# Compton scattering on a charged scalar particle

## Result

A photon of energy $\omega$ strikes a free, pointlike spin-0 particle of mass $M$ and charge $\pm e$ at rest. It leaves at the angle $\theta$ with the energy

$$\omega'=\frac{\omega}{1+x(1-\cos\theta)},\qquad x=\frac{\omega}{M}. \tag{1}$$

At tree level, that is at order $e^2$ in the amplitude, the cross section for the transverse unit polarisation vectors $\boldsymbol\epsilon$ (incoming) and $\boldsymbol\epsilon'$ (outgoing) is

$$\frac{d\sigma}{d\Omega}=r_0^2\left(\frac{\omega'}{\omega}\right)^2|\boldsymbol\epsilon\cdot\boldsymbol\epsilon'^*|^2,\qquad r_0=\frac{\alpha}{M}. \tag{2}$$

Averaged over the initial and summed over the final polarisation, it is

$$\frac{d\bar\sigma}{d\Omega}=\frac{\alpha^2}{2M^2}\left(\frac{\omega'}{\omega}\right)^2(1+\cos^2\theta). \tag{3}$$

The amplitude consists of two pole diagrams and a two-photon contact diagram, the seagull. Their sum obeys the Ward identity, while no single diagram and no pair does. For polarisation vectors orthogonal to the initial four-momentum of the target the pole diagrams vanish, and the seagull gives the whole amplitude, $|\mathcal M|=2e^2|\boldsymbol\epsilon\cdot\boldsymbol\epsilon'^*|$. Problems 1 to 7 prove these statements and integrate (3); Problem 8 applies them to a model of the charged kaon.

**Conventions and premises.** We use $\hbar=c=1$, Heaviside–Lorentz units with $\alpha=e^2/4\pi$, and the metric $g^{\mu\nu}=\mathrm{diag}(1,-1,-1,-1)$. Bold letters are three-vectors. The scalar has the four-momenta $p$ before and $p'$ after the collision, the photon $k$ and $k'$, with

$$p+k=p'+k',\qquad p^2=p'^2=M^2,\qquad k^2=k'^2=0.$$

The polarisation four-vectors satisfy $\epsilon\cdot k=\epsilon'\cdot k'=0$ and $\epsilon\cdot\epsilon^*=\epsilon'\cdot\epsilon'^*=-1$. States are normalised to $2E$ particles per unit volume, and the sum of the diagrams is $i\mathcal M$. "Pointlike" means that the dynamics is that of the minimally coupled Lagrangian

$$\mathcal L=(D_\mu\phi)^\dagger D^\mu\phi-M^2\phi^\dagger\phi-\tfrac14F_{\mu\nu}F^{\mu\nu},\qquad D_\mu=\partial_\mu+ieA_\mu. \tag{4}$$

## Problem 1. Kinematics

Show that

$$p\cdot k=p'\cdot k',\qquad p\cdot k'=p'\cdot k,\qquad p\cdot k-p\cdot k'=k\cdot k', \tag{5}$$

and derive (1).

**Solution.** Squaring $p+k=p'+k'$ and cancelling $M^2$ gives the first relation. Squaring $p-k'=p'-k$ gives the second. Squaring $p'=p+k-k'$ gives

$$M^2=M^2+2p\cdot k-2p\cdot k'-2k\cdot k',$$

which is the third. In the rest frame of the target $p=(M,\mathbf 0)$, so that $p\cdot k=M\omega$, $p\cdot k'=M\omega'$ and $k\cdot k'=\omega\omega'(1-\cos\theta)$. Dividing the third relation by $M\omega\omega'$ yields

$$\frac1{\omega'}-\frac1\omega=\frac{1-\cos\theta}{M},$$

which is (1). The target recoils with the kinetic energy $\omega-\omega'$.

## Problem 2. The three diagrams

Derive the vertices from (4) and show that the tree amplitude is $\mathcal M=e^2\epsilon_\mu\epsilon'^*_\nu T^{\mu\nu}$, with

$$T^{\mu\nu}=2g^{\mu\nu}-\frac{(2p+k)^\mu(2p'+k')^\nu}{2p\cdot k}+\frac{(2p'-k)^\mu(2p-k')^\nu}{2p\cdot k'}. \tag{6}$$

**Solution.** Multiplying out the covariant derivatives gives the interaction

$$\mathcal L_{\rm int}=-ieA^\mu\left[\phi^\dagger\partial_\mu\phi-(\partial_\mu\phi^\dagger)\phi\right]+e^2A_\mu A^\mu\phi^\dagger\phi.$$

The vertices are the matrix elements of $i\mathcal L_{\rm int}$. For a scalar entering with momentum $q$ and leaving with $q'$, the derivative of $\phi$ supplies $-iq_\mu$ and that of $\phi^\dagger$ supplies $+iq'_\mu$. The one-photon vertex is therefore $-ie(q+q')^\mu$. In the second term either field $A$ can be attached to either photon, so the seagull vertex is $2ie^2g^{\mu\nu}$. An internal scalar line of momentum $q$ carries $i/(q^2-M^2)$.

The Lagrangian has no three-photon vertex. The two photons thus meet the scalar line either at one point or at two points, in one of two orders. The first possibility is the seagull,

$$i\mathcal M_c=2ie^2\,\epsilon\cdot\epsilon'^*.$$

If the incoming photon is attached first, the internal momentum is $p+k=p'+k'$, with $(p+k)^2-M^2=2p\cdot k$:

$$i\mathcal M_s=(-ie)^2\,[(2p+k)\cdot\epsilon]\,\frac{i}{2p\cdot k}\,[(2p'+k')\cdot\epsilon'^*].$$

If the outgoing photon is attached first, the internal momentum is $p-k'=p'-k$, with $(p-k')^2-M^2=-2p\cdot k'$:

$$i\mathcal M_u=(-ie)^2\,[(2p-k')\cdot\epsilon'^*]\,\frac{i}{-2p\cdot k'}\,[(2p'-k)\cdot\epsilon].$$

Adding the three and dividing by $i$ gives (6). The charge enters as $e^2$, so both signs of the charge have the same amplitude.

## Problem 3. The Ward identity

Show that

$$k_\mu T^{\mu\nu}=0,\qquad T^{\mu\nu}k'_\nu=0, \tag{7}$$

and that the first of these tensor identities fails if one or two of the diagrams are omitted.

**Solution.** Call the three terms of (6), with their signs, $T_c$, $T_s$ and $T_u$. Since $k^2=0$, we have $k\cdot(2p+k)=2p\cdot k$. By (5), $k\cdot(2p'-k)=2p\cdot k'$. The contraction with $k_\mu$ thus cancels both denominators:

$$k_\mu T_c^{\mu\nu}=2k^\nu,\qquad k_\mu T_s^{\mu\nu}=-(2p'+k')^\nu,\qquad k_\mu T_u^{\mu\nu}=(2p-k')^\nu. \tag{8}$$

The sum is $2(p+k-p'-k')^\nu$, which vanishes by momentum conservation. In the same way $k'\cdot(2p'+k')=2p\cdot k$ and $k'\cdot(2p-k')=2p\cdot k'$ give

$$T^{\mu\nu}k'_\nu=2k'^\mu-(2p+k)^\mu+(2p'-k)^\mu=0.$$

None of the three vectors in (8) is zero. In the target rest frame the first has the time component $2\omega$, the second has a negative time component, and the third has the spatial part $-\mathbf k'$. No single diagram therefore satisfies the identity. Because the three vectors add up to zero, the sum of any two is minus the third, so no pair satisfies it either. In particular, the two pole diagrams leave the remainder $-2k^\nu$, which the seagull cancels.

## Problem 4. Reduction to the seagull

Show that the polarisation vectors can be chosen orthogonal to $p$ without changing the amplitude, and that in the target rest frame

$$\mathcal M=-2e^2\,\boldsymbol\epsilon\cdot\boldsymbol\epsilon'^*. \tag{9}$$

**Solution.** By (7), adding a multiple of $k$ to $\epsilon$, or a multiple of $k'$ to $\epsilon'$, leaves $\mathcal M$ unchanged. Since $p\cdot k$ and $p\cdot k'$ are positive, we may define

$$\tilde\epsilon=\epsilon-\frac{\epsilon\cdot p}{k\cdot p}\,k,\qquad \tilde\epsilon'=\epsilon'-\frac{\epsilon'\cdot p}{k'\cdot p}\,k'.$$

These vectors obey $\tilde\epsilon\cdot p=\tilde\epsilon'\cdot p=0$. They remain transverse and normalised, because $k$ and $k'$ are null vectors orthogonal to $\epsilon$ and $\epsilon'$ respectively.

The diagram $\mathcal M_s$ now contains the factor $(2p+k)\cdot\tilde\epsilon=0$, and $\mathcal M_u$ contains the factor $(2p-k')\cdot\tilde\epsilon'^*=0$. What remains is

$$\mathcal M=2e^2\,\tilde\epsilon\cdot\tilde\epsilon'^*.$$

In the target rest frame orthogonality to $p$ means that the time components vanish: $\tilde\epsilon=(0,\boldsymbol\epsilon)$ and $\tilde\epsilon'=(0,\boldsymbol\epsilon')$, with $\boldsymbol\epsilon\cdot\mathbf k=\boldsymbol\epsilon'\cdot\mathbf k'=0$. The metric then supplies the minus sign in (9).

The share of each diagram depends on the gauge. Replacing $\tilde\epsilon$ by $\tilde\epsilon+\lambda k$ changes the seagull by $2e^2\lambda\,k\cdot\tilde\epsilon'^*$, and by (8) the pole diagrams then contribute the opposite amount.

## Problem 5. Phase space and the polarised cross section

Show that in the target rest frame

$$\frac{d\sigma}{d\Omega}=\frac{|\mathcal M|^2}{64\pi^2M^2}\left(\frac{\omega'}{\omega}\right)^2, \tag{10}$$

and deduce (2).

**Solution.** With the stated normalisation the golden rule reads $d\sigma=|\mathcal M|^2\,d\Phi/(4p\cdot k)$, where

$$d\Phi=(2\pi)^4\delta^4(p+k-p'-k')\,\frac{d^3k'}{(2\pi)^3\,2\omega'}\,\frac{d^3p'}{(2\pi)^3\,2E'}.$$

The integral over $\mathbf p'$ sets $\mathbf p'=\mathbf k-\mathbf k'$ and leaves

$$d\Phi=\frac{\omega'\,d\omega'\,d\Omega}{16\pi^2E'}\,\delta(\omega'+E'-M-\omega),$$

with $E'^2=M^2+\omega^2+\omega'^2-2\omega\omega'\cos\theta$. At fixed angle, the derivative of the argument of the delta function at its zero is

$$1+\frac{\partial E'}{\partial\omega'}=\frac{E'+\omega'-\omega\cos\theta}{E'}=\frac{M+\omega(1-\cos\theta)}{E'}=\frac{M\omega}{E'\omega'}.$$

The second step uses energy conservation and the third uses (1). Dividing by this derivative gives

$$d\Phi=\frac{\omega'^2}{16\pi^2M\omega}\,d\Omega,$$

and the flux factor $4p\cdot k=4M\omega$ leads to (10). By (9), $|\mathcal M|^2=4e^4|\boldsymbol\epsilon\cdot\boldsymbol\epsilon'^*|^2$. Since $4e^4=64\pi^2\alpha^2$, equation (10) becomes (2).

## Problem 6. Unpolarised photons

Derive (3). Show that an unpolarised beam yields scattered photons with the degree of linear polarisation

$$P=\frac{\sin^2\theta}{1+\cos^2\theta}, \tag{11}$$

directed normal to the scattering plane and independent of the photon energy.

**Solution.** Take $\mathbf k$ along $(0,0,1)$ and $\mathbf k'$ along $(\sin\theta,0,\cos\theta)$. Polarisation bases parallel and normal to the scattering plane are

$$\boldsymbol\epsilon_\parallel=(1,0,0),\qquad \boldsymbol\epsilon'_\parallel=(\cos\theta,0,-\sin\theta),\qquad \boldsymbol\epsilon_\perp=\boldsymbol\epsilon'_\perp=(0,1,0).$$

The product $\boldsymbol\epsilon\cdot\boldsymbol\epsilon'^*$ equals $\cos\theta$ for two parallel vectors, $1$ for two normal vectors, and $0$ for the mixed pairs. Averaging over the two initial states and summing over the two final states gives

$$\frac12\sum|\boldsymbol\epsilon\cdot\boldsymbol\epsilon'^*|^2=\frac{1+\cos^2\theta}{2},$$

which turns (2) into (3).

The amplitude is diagonal in these bases. An unpolarised beam therefore produces an incoherent mixture of the normal and the parallel state, with weights in the ratio $1:\cos^2\theta$. The difference of the weights divided by their sum is (11). The recoil factor $(\omega'/\omega)^2$ is common to both and cancels.

## Problem 7. Angular minimum and total cross section

Show that (3) has its minimum at

$$\cos\theta_{\min}=-\frac{x}{1+x},\qquad \left.\frac{d\bar\sigma}{d\Omega}\right|_{\min}=\frac{r_0^2}{2(1+2x+2x^2)}, \tag{12}$$

and that the total cross section is

$$\bar\sigma=2\pi r_0^2\,\frac{1+x}{x^3}\left[\frac{2x(1+x)}{1+2x}-\ln(1+2x)\right]. \tag{13}$$

Find the limits of (13) for small and large $x$.

**Solution.** Put $z=\cos\theta$ and $u=\omega/\omega'=1+x(1-z)$. Then (3) is $r_0^2(1+z^2)/2u^2$, and

$$\frac{d}{dz}\,\frac{1+z^2}{u^2}=\frac{2[(1+x)z+x]}{u^3}.$$

This derivative changes from negative to positive at $z=-x/(1+x)$, its single zero. There $u=(1+2x+2x^2)/(1+x)$ and $1+z^2=(1+2x+2x^2)/(1+x)^2$, which gives (12).

Compared with the Thomson limit $x\to0$, which is symmetric about $\theta=\pi/2$, recoil lowers the cross section (3) at every nonzero angle, and by the largest factor in the backward direction. The figure shows (3) in units of $r_0^2$ against $\theta$ in this limit and for $x$ equal to 0.1, 0.4 (the value in Problem 8) and 2. All curves start from $r_0^2$ at $\theta=0$, and as $x$ grows the minimum becomes shallower and moves to larger angles, reaching the marked 106.6° when $x$ is 0.4.

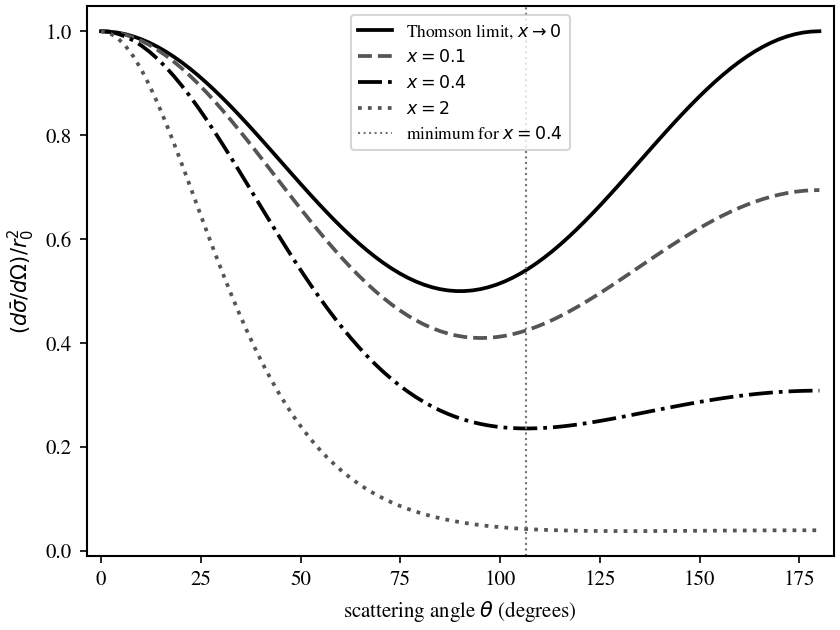

For the integral substitute $z=(1+x-u)/x$. The cross section for scattering into the cone $\theta<\theta_0$ is

$$\bar\sigma(\theta_0)=\frac{\pi r_0^2}{x^3}\int_1^{u_0}\frac{x^2+(1+x-u)^2}{u^2}\,du=\frac{\pi r_0^2}{x^3}\,[G(u_0)-G(1)], \tag{14}$$

where $u_0=1+x(1-\cos\theta_0)$ and

$$G(u)=u-2(1+x)\ln u-\frac{1+2x+2x^2}{u}.$$

The full sphere has $u_0=1+2x$, and

$$G(1+2x)-G(1)=\frac{4x(1+x)^2}{1+2x}-2(1+x)\ln(1+2x).$$

Inserting this in (14) proves (13).

For small $x$ expand $u^{-2}=1-2x(1-z)+3x^2(1-z)^2+\dots$ under the integral. With the normalised weight $\tfrac38(1+z^2)$ on $-1\le z\le1$, the mean of $1-z$ is $1$ and the mean of $(1-z)^2$ is $\tfrac75$. Hence

$$\bar\sigma=\sigma_T\left[1-2x+\tfrac{21}{5}x^2+O(x^3)\right],\qquad \sigma_T=\frac{8\pi}{3}r_0^2,$$

where $\sigma_T$ is the Thomson cross section for the mass $M$. Since $u>1$ at every nonzero angle, $\bar\sigma<\sigma_T$ for all $x>0$. For large $x$ the bracket in (13) grows as $x$, so that $x\bar\sigma\to2\pi r_0^2$.

## Problem 8. A charged kaon in a beam of 200 MeV photons

Model the charged kaon as a pointlike spin-0 particle of charge $\pm e$, described by (4), with an assumed round rest energy $Mc^2$ of 500 MeV. Unpolarised photons of 200 MeV strike it at rest. Find the tree-level energies, angular distribution and polarisation of the scattered photons, the total cross section, and the fraction scattered into the forward hemisphere. All values are those of this model.

**Solution.** With $\hbar$ and $c$ restored, and $\omega$ still denoting an energy, the two parameters are $x=\omega/Mc^2$ and $r_0=\alpha\hbar c/Mc^2$. Here $x$ is 0.400 and $r_0$ is 2.88 × 10⁻¹⁶ cm. Equations (1), (3) and (11) give the following values.

| $\theta$ | $\omega'$ (MeV) | $(\omega'/\omega)^2$ | $d\bar\sigma/d\Omega$ (cm²/sr) | $P$ |
|---|---|---|---|---|
| $0$ | 200 | 1 | 8.29 × 10⁻³² | 0 |
| $\pi/4$ | 179 | 0.801 | 4.98 × 10⁻³² | 1/3 |
| $\pi/2$ | 143 | 0.510 | 2.12 × 10⁻³² | 1 |
| $3\pi/4$ | 119 | 0.353 | 2.20 × 10⁻³² | 1/3 |
| $\pi$ | 111 | 0.309 | 2.56 × 10⁻³² | 0 |

The recoil energy is largest for backscattering, where it equals $2x\omega/(1+2x)$, or 88.9 MeV. The factor $1+\cos^2\theta$ is symmetric about $\theta=\pi/2$, so the forward–backward asymmetry comes from the recoil factor. The ratio of the backward to the forward differential cross section is $(1+2x)^{-2}$, or 0.309. By (12) the minimum lies at 106.6°, where the differential cross section is 1.96 × 10⁻³² cm²/sr.

The Thomson cross section of the model kaon is 6.95 × 10⁻³¹ cm². Equation (13) gives the total cross section at 200 MeV as 3.93 × 10⁻³¹ cm², which is 0.565 times the Thomson value. Equation (14) with $u_0=1+x$ gives 2.59 × 10⁻³¹ cm² for the forward hemisphere, which thus receives 66.0 per cent of the scattered photons.